A bar of lightly doped n-type silicon at 300 K is pulled along [100] with tension $X$. Assume that tension only moves electrons between valleys of fixed mobility, with $\mu_t/\mu_l=K=4.8$. The shear deformation potential $\Xi_u$ is to be found from the linear law $|\delta\rho|/\rho_0=|\pi|X$, where $|\pi|\propto\Xi_u$. For current along the tension $|\pi|=1.02\times10^{-9}\ \mathrm{Pa^{-1}}$; across it, half as much. Within this model, which current direction gives the smaller error bound if

(a) the mount holds only 10 MPa,
(b) it holds 100 MPa,
(c) the meter reads $\rho$ ten times better than 0.1 %?

The data sheet compares the linear law with the model's full response. Solid curves add the reading error to the error of the linear law; dashed curves show the latter alone.

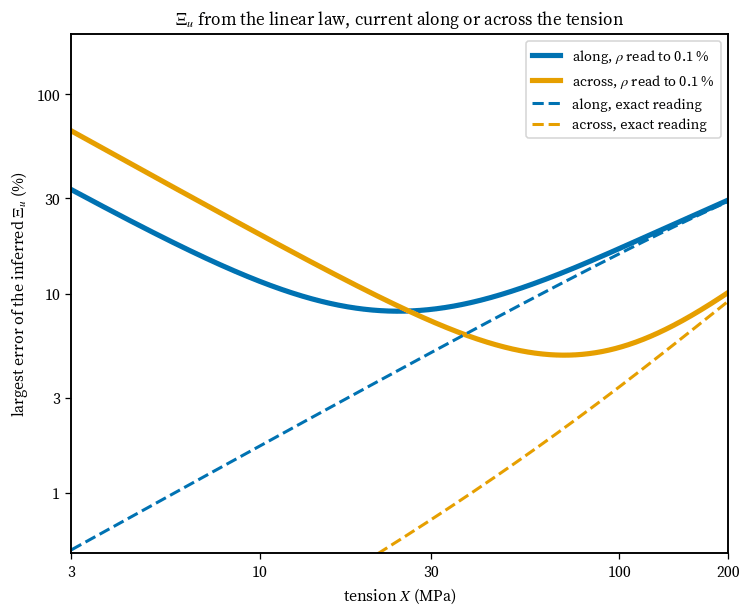

**(a) Weak mount: along.** At 10 MPa the linear signals are 1.02 % and 0.51 % of $\rho_0$. An uncertainty of 0.1 % therefore costs 9.8 % of $\Xi_u$ along, but 19.6 % across. The blue dashed line adds slightly less than 2 %, too little to cancel that advantage.

**(b) Strong mount: across.** At 100 MPa the reading costs only about 1 % and 2 %, so the dashed lines decide. To see why they lie so far apart, let $u$ be the valley splitting over $k_BT$, and $g=(K-1)/(2K+1)=0.3585$. Expanding the Boltzmann populations and inverting the conductivity gives

$$\left.\frac{\delta\rho}{\rho_0}\right|_{\text{along}}\simeq-\frac{2gu}{3}\left[1-\left(\tfrac16+\tfrac{2g}{3}\right)u\right],$$

$$\left.\frac{\delta\rho}{\rho_0}\right|_{\text{across}}\simeq+\frac{gu}{3}\left[1-\left(\tfrac16-\tfrac g3\right)u\right].$$

The $\tfrac16$ is the saturation of the transfer; the $g$ terms come from $\rho=1/\sigma$. Along, the two add to 0.406. Across, they nearly cancel, leaving 0.047. With so little left at this order, the next one soon shows: the orange dashed line climbs more steeply than the blue.

Set the tension at the minimum of the orange solid curve rather than at the limit of the mount. The minimum is shallow, so going on to 100 MPa costs only about half a percentage point.

**(c) Better meter: the boundary moves.** The choice changes where the solid curves cross. There, the extra reading error of the across geometry equals its advantage in linearity. The first falls as $1/X$; the second grows roughly as $X$, because the blue dashed line dominates it. Reducing the reading error tenfold thus divides the crossing tension by about $\sqrt{10}\approx3.2$. Apply this to the crossing in the figure: the new boundary lies below 10 MPa, so even the weak mount of (a), used at its limit, should now carry its current across.